# Migration of the worst-case hot-carrier bias to equal gate and drain voltages

## Statement

An n-channel transistor with grounded source and body is held at the drain voltage $V=V_{DS}$, and its gate voltage is varied over $V_T<V_{GS}\le V$. The worst-case bias is defined as the gate voltage at which the substrate current $I_{sub}$ from impact ionisation is largest. Let $L$ be the channel length, $E_{sat}$ the saturation field, $Ae^{-B/E}$ the ionisation coefficient at the local field $E$, and $l$ the decay length of the drain field. Define the voltages

$$u=V_{GS}-V_T,\qquad U=V-V_T,\qquad a=E_{sat}L,\qquad b=Bl,$$

$$V_s=\frac{au}{a+u},\qquad D=V-V_s .$$

Four results follow from the premises of the next section.

**Criterion.** The substrate current still rises with gate bias at $V_{GS}=V_{DS}$ if

$$\frac{(U+2a)(U+a)}{Ua^2}>\frac1D+\frac{b}{D^2},\tag{1}$$

with $D$ taken at $u=U$, and it falls if the inequality is reversed. An equivalent form of (1) is $b<b_e$, where $b_e=b_c(U)$ is the end value of

$$b_c(u)=\frac{V^2u}{a^2}+\frac{3V^2-2Vu}{a}+\frac{2V^2}{u}-5\cdot V+u+\frac{2au}{a+u}.\tag{2}$$

**Location.** For $b>b_e$ the worst case is a single peak at $V_{GS}<V_{DS}$. For $b<b_e$ and $b_c'(U)\le0$, where the prime means $\partial/\partial u$, it lies at $V_{GS}=V_{DS}$. For $b<b_e$ and $b_c'(U)>0$ an interior peak can persist and can exceed the end value.

**Length.** At fixed $b$, $V$ and $V_T<V/3$ there is one critical length $L_c$, and (1) holds for $L<L_c$. For large $b$, $E_{sat}L_c\simeq V\sqrt{U/b}$.

**Scaling.** Multiplying $V$, $V_T$, $L$ and $l$ by a common factor leaves the worst-case ratio $V_{GS}/V_{DS}$ unchanged. Lowering $V$ alone can move the worst case away from $V_{GS}=V_{DS}$.

## Premises and substrate current

1. The gradual channel has width $W$ and carries the electron charge $C_{ox}(u-\phi)$ per area, where $C_{ox}$ is the oxide capacitance per area and $\phi$ the channel potential. Channel-length modulation and series resistance are left out.
2. The drift velocity is $\mu E/(1+E/E_{sat})$ up to $E_{sat}$ and $v_{sat}=\mu E_{sat}/2$ above it. The mobility $\mu$, the threshold $V_T>0$, $E_{sat}$ and $l$ are independent of bias.
3. At a distance $y$ from the drain the field of the saturated region is $E=(D/l)e^{-y/l}$. Integrals over $y$ extend to infinity, so this region drops the voltage $D$.
4. Ionisation depends on the local field, each generated hole reaches the body contact, and $I_{sub}$ is much smaller than the drain current $I_d$.
5. The ratio $z=b/D$ is large. The section on the ionisation integral lifts this premise.

Integrating the current along the gradual channel up to $\phi=V_s$ gives

$$I_dL\left(1+\frac{V_s}{a}\right)=W\mu C_{ox}\left(uV_s-\frac{V_s^2}{2}\right).$$

At the saturation point the same current equals $WC_{ox}v_{sat}(u-V_s)$. Equating the two gives $2\cdot uV_s-V_s^2=(a+V_s)(u-V_s)$, which is solved by the $V_s$ defined above. Hence

$$I_d=WC_{ox}v_{sat}\frac{u^2}{a+u}.$$

Since $V_s<u\le U$, we have $D>V_T$, and the transistor is saturated throughout the sweep. The substitution $t=B/E=ze^{y/l}$ turns the ionisation integral into an exponential integral:

$$I_{sub}=I_d\int_0^\infty Ae^{-B/E}\,dy=I_dAl\,\mathrm E_1(z),\qquad \mathrm E_1(z)=\int_z^\infty\frac{e^{-t}}{t}\,dt.\tag{3}$$

For large $z$, $\mathrm E_1(z)\simeq e^{-z}/z$, so that

$$I_{sub}=\frac AB\,WC_{ox}v_{sat}\,\frac{u^2}{a+u}\,D\,e^{-b/D}.\tag{4}$$

## Proof of the criterion

Raising the gate voltage increases the drain current and lowers the voltage across the saturated region:

$$\frac{\partial\ln I_d}{\partial u}=\frac{u+2a}{u(u+a)},\qquad \frac{\partial D}{\partial u}=-\frac{a^2}{(a+u)^2}.$$

Introduce the ratio of the magnitudes of these two rates,

$$G=\frac{(u+2a)(u+a)}{ua^2}=\frac{u}{a^2}+\frac{3}{a}+\frac{2}{u} .$$

The logarithmic derivative of (4) is then

$$\frac{\partial\ln I_{sub}}{\partial u}=\frac{a^2}{(a+u)^2}\left(G-\frac1D-\frac{b}{D^2}\right)=\frac{a^2}{(a+u)^2}\,\frac{b_c-b}{D^2},\tag{5}$$

with $b_c=D(GD-1)$. At $u=U$ the first form gives (1). Inserting $D=V-au/(a+u)$ into $b_c$ and expanding gives (2).

## Proof of the location

Two derivatives of (2) are

$$b_c'=\left(\frac Va-1\right)^2-\frac{2V^2}{u^2}+\frac{2a^2}{(a+u)^2},\qquad b_c''=\frac{4V^2}{u^3}-\frac{4a^2}{(a+u)^3}.$$

Because $a^2u^3/(a+u)^3<u^2<V^2$, the second derivative is positive. Thus $b_c$ is strictly convex, and it diverges as $u\to0$. The equation $b_c(u)=b$ has at most two roots. By (5) the first is a maximum of $I_{sub}$, denoted $u_p$, and the second is a minimum.

If $b>b_e$, one root lies in the sweep, and it is the worst case. If $b<b_e$ and $b_c'(U)\le0$, then $b_c$ decreases over the whole sweep and stays above $b$. The current then rises monotonically up to $V_{GS}=V_{DS}$.

If $b<b_e$ and $b_c'(U)>0$, both roots lie in the sweep whenever $b$ exceeds the minimum of $b_c$. The peak and the end value must then be compared by (4). For the assumed ratios $V/a$ = 4, $U/a$ = 3 and $b/a$ = 66, criterion (1) holds, since $b_e/a$ = 67.2. The interior peak is nevertheless 1.03 times the end value.

The sign of $b_c'(U)$ at $b=b_e$ decides how the worst case migrates. For a negative sign, $U$ is the first root, and the peak reaches the end continuously. Implicit differentiation gives its rate of travel,

$$\frac{du_p}{dL}=-E_{sat}\frac{\partial b_c/\partial a}{b_c'},\qquad \frac{\partial b_c}{\partial a}=-\frac{2V^2u}{a^3}-\frac{3V^2-2Vu}{a^2}+\frac{2u^2}{(a+u)^2}.\tag{6}$$

For a positive sign, $U$ is the second root and the interior peak is still the higher point. The worst case then passes to the end by a jump.

## Dimensional analysis

The factors $W$, $C_{ox}$, $v_{sat}$ and $A/B$ multiply (4) as a whole and drop out of (5). The position of the maximum therefore depends on the four voltages $V$, $V_T$, $a$ and $b$. By Buckingham's theorem the worst-case ratio $V_{GS}/V_{DS}$ is a function of three groups:

$$\frac Va,\qquad \frac{V_T}{a},\qquad \frac ba=\frac{B}{E_{sat}}\,\frac lL .$$

Scaling $V$, $V_T$, $L$ and $l$ together at fixed $E_{sat}$ and $B$ preserves all three, which proves the invariance stated above. Migration therefore requires a departure from constant-field scaling.

## Limits in channel length

Both $G$ and $D$ decrease as $a$ grows. Hence $b_e=D(GD-1)$ decreases strictly while it is positive, and it cannot become positive again after reaching zero. The first and last terms of $G$ are equal at $a=U/\sqrt2$, which marks the crossover between the short and long regimes.

**Short channel, $a\ll U$.** The first two terms of (2) give

$$b_e=\frac{V^2U}{a^2}\left[1+\frac{a\,(U+3V_T)}{UV}+O(a^2)\right].$$

This diverges as $a\to0$, so (1) holds for any fixed $b$ once $a$ is small enough. Solving $b_e=b$ by iteration gives

$$E_{sat}L_c=V\sqrt{\frac Ub}+\frac{V(U+3V_T)}{2b}+O(b^{-3/2}).\tag{7}$$

**Long channel, $a\gg U$.** With $au/(a+u)=u-u^2/a+O(a^{-2})$,

$$b_c=\frac{2V^2}{u}-5\cdot V+3\cdot u+\frac{3\cdot V^2-2\cdot Vu-2\cdot u^2}{a}+O(a^{-2}).\tag{8}$$

At $u=U$ the limit is $b_e\to(2/U)V_T^2-V_T$, which is negative for $V_T<V/3$. In that case $b_e$ passes through each positive value once, which proves that $L_c$ exists and is unique. For $V_T\ge V/3$ a critical length exists if $b$ exceeds this limit.

When $b$ exceeds the limit, the peak of the infinitely long channel is the smaller root of

$$3\cdot u^2-(5\cdot V+b)u+2\cdot V^2=0 .$$

Linearising (8) about that root gives the shift at finite length:

$$u_0=\frac{5\cdot V+b-\sqrt{(5\cdot V+b)^2-24V^2}}{6},\qquad u_p\simeq u_0+\frac{u_0^2\,(3\cdot V^2-2\cdot Vu_0-2\cdot u_0^2)}{a\,(2\cdot V^2-3\cdot u_0^2)}.\tag{9}$$

## Limits in the ionisation voltage

**Large $b$.** For $b$ much larger than $V$, $V^2/a$ and $V^2/U$, the peak lies at small $u$. There

$$b_c=\frac{2V^2}{u}+\frac{3V^2}{a}-5\cdot V+O(u),$$

and

$$u_p=\frac{2V^2}{b}\left[1+\frac{3V^2/a-5\cdot V}{b}+O(b^{-2})\right].$$

The worst case approaches threshold, and the channel length first enters in the correction.

**Small $b$ and the ionisation integral.** Differentiating (3) in place of (4) removes the premise of large $z$. The current then rises where

$$GD>R(z),\qquad R(z)=\frac{e^{-z}}{\mathrm E_1(z)},$$

whereas (1) reads $GD>z+1$. Write

$$\frac1{R(z)}=\int_0^\infty\frac{e^{-t}}{z+t}\,dt .$$

This integral is less than $1/z$, and by Jensen's inequality it is greater than $1/(z+1)$. Thus $z<R<z+1$. Criterion (1) remains sufficient for a rising current at any $z$, and the threshold value of $b$ for (3) lies between $b_e$ and $b_e+D$.

Expanding the integrand in $t/z$ gives $R=z+1-1/z+O(z^{-2})$. For $b_e\gg D$ the threshold therefore moves to $b_e+D^2/b_e$. For $z\ll1$, $R\simeq1/[\ln(1/z)-\gamma_E]$, with Euler's constant $\gamma_E$. This tends to zero, so at any given bias (3) rises with gate voltage when $b$ is small enough. The crossover between the two expansions lies at $b\sim D$.

## Limits in supply and threshold voltage

Setting $V=U+V_T$ in (2) gives

$$b_e=\frac{U(U+V_T)^2}{a^2}+\frac{(U+V_T)(U+3V_T)}{a}+\frac{2V_T^2}{U}-V_T-\frac{2U^2}{a+U}.$$

At fixed $V_T$ and $a$ this diverges both for $U\to0$ and for $U\to\infty$. Its curvature obeys

$$\frac{d^2b_e}{dU^2}=\frac{6U+4V_T}{a^2}+\frac2a+\frac{4V_T^2}{U^3}-\frac{4a^2}{(a+U)^3}>\frac{4V_T-2a}{a^2},$$

so $b_e$ is convex for $V_T\ge a/2$. If $b$ then exceeds the minimum of $b_e$, there are two crossover supplies $V_-<V_+$. Between them the worst case is an interior peak, and outside them (1) holds.

**Supply near threshold.** Here $b_e=(2/U+3/a)V_T^2-V_T+O(U)$, which gives

$$V_-\simeq V_T+\frac{2V_T^2}{b+V_T-3V_T^2/a}.\tag{10}$$

The leading form is $V_T+(2/b)V_T^2$.

**Large supply.** Here $b_e=V^3/a^2+(a-V_T)V^2/a^2+O(V)$, which gives

$$V_+\simeq(ba^2)^{1/3}-\frac{a-V_T}{3}.\tag{11}$$

To leading order the upper crossover scales as $l^{1/3}L^{2/3}$.

**Small threshold.** At fixed $V$, expanding $b_c(V-V_T)$ gives

$$b_e=\frac{V^2(V^2+2aV-a^2)}{a^2(a+V)}-V_T\,b_c'(V)+O(V_T^2).$$

The leading term is negative for $V<(\sqrt2-1)a$, where (1) fails for any $b$ as $V_T\to0$. The opposite limit, $V_T\to V$, is the regime $U\to0$ treated above.

## Numbers for a 180 nm transistor at 1.8 V

Take a model device with $L$ = 180 nm and $V$ = 1.8 V. Its assumed parameters are $V_T$ = 0.5 V, $E_{sat}$ = 5 × 10⁴ V/cm, $B$ = 1.5 × 10⁶ V/cm and $l$ = 50 nm, and the results below are those of this model.

The voltage scales are $a$ = 0.900 V, $b$ = 7.50 V and $U$ = 1.30 V. At $V_{GS}=V_{DS}$, $V_s$ = 0.532 V, $D$ = 1.27 V and $z$ = 5.91. The short and long regimes meet at $L$ = 184 nm.

The left side of (1) is 6.48 V⁻¹ and the right side is 5.45 V⁻¹, so the criterion holds. Equivalently, $b_e$ = 9.15 V exceeds $b$. The slope $b_c'(U)$ = −2.50 is negative, so the worst case is $V_{GS}=V_{DS}$. There $\ln I_{sub}$ still rises at 0.172 V⁻¹. The interior peak returns if $l$ exceeds $b_e/B$ = 61.0 nm. With the integral (3), the threshold value of $b$ is 9.28 V, against the estimate $b_e+D^2/b_e$ = 9.32 V.

Varying the length at fixed $V$, $V_T$ and $l$ gives, from (2) and (4):

| $L$ (nm) | $b_e$ (V) | Worst-case $V_{GS}$ (V) | $I_{sub}$ at $V_{GS}=V_{DS}$ over its maximum |
|---|---|---|---|
| $\infty$ | −0.115 | 0.93 | 2.43 × 10⁻⁴ |
| 1000 | 0.525 | 0.98 | 0.0510 |
| 500 | 1.69 | 1.06 | 0.291 |
| 350 | 3.03 | 1.15 | 0.582 |
| 250 | 5.29 | 1.36 | 0.899 |
| 180 | 9.15 | 1.80 | 1 |

The peak reaches the end at $L_c$ = 203 nm. There $b_c'(U)$ = −2.85 is negative, so the arrival is continuous. By (6) the peak advances by 21.7 mV per nanometre of shortening as it arrives. The slope $b_c'(U)$ changes sign at $L$ = 124 nm, where $b_e$ = 17.2 V. At this value of $b$ the arrival changes from continuous to a jump.

The plot below shows the substrate current (4) against gate voltage for the five finite lengths of the table, each curve divided by its own maximum, at fixed $V$ = 1.8 V, $V_T$ = 0.5 V and $b$ = 7.50 V. As the channel shortens, the peak broadens and moves from $V_{GS}$ = 0.98 V at 1000 nm to 1.36 V at 250 nm. At 180 nm, which is below $L_c$, the current rises over the whole sweep and the worst case is $V_{GS}=V_{DS}$.

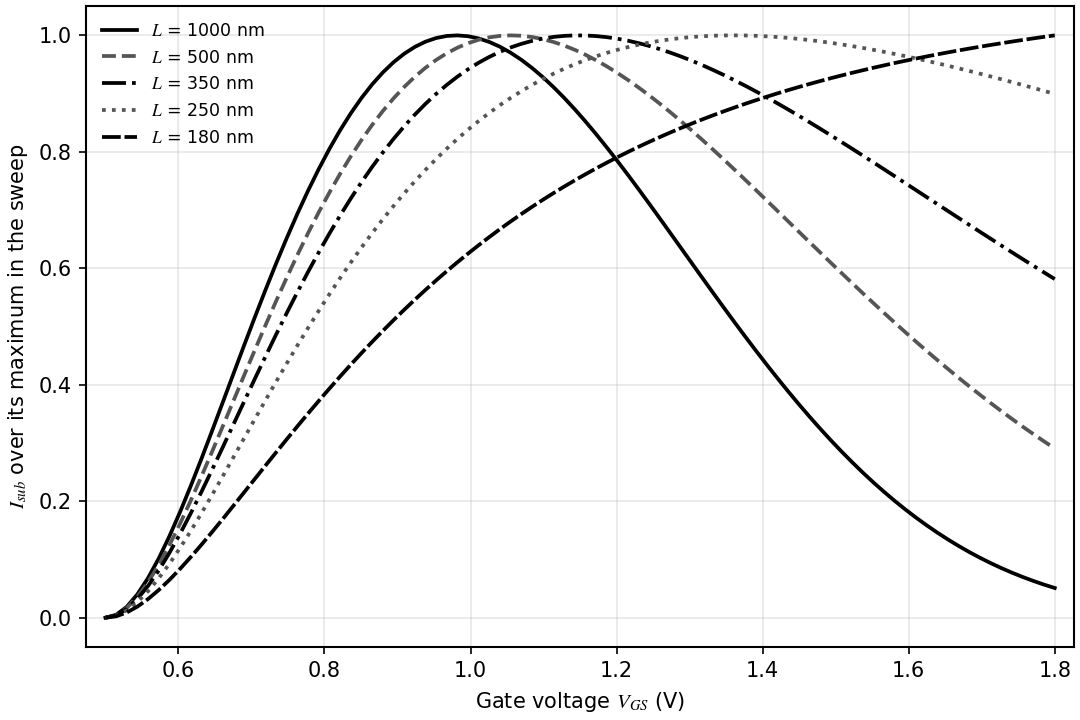

At $L$ = 180 nm the condition $V_T\ge a/2$ is met, and the minimum of $b_e$ over the supply is 2.79 V, which is below $b$. Both crossover supplies therefore exist. The expansions compare with the roots of $b_c=b$ as follows:

| Quantity | Leading term | With first correction | Root |
|---|---|---|---|
| $L_c$ (nm), from (7) | 150 | 217 | 203 |
| Worst-case $V_{GS}$ at 1000 nm (V), from (9) | 0.926 | 0.973 | 0.981 |
| $V_-$ (V), from (10) | 0.567 | 0.570 | 0.572 |
| $V_+$ (V), from (11) | 1.825 | 1.691 | 1.662 |

In each row the first correction brings the estimate closer to the root. The supply of 1.8 V lies 0.14 V above $V_+$. Lowering it to a value between $V_-$ and $V_+$ at fixed geometry returns the worst case to a peak at $V_{GS}<V_{DS}$.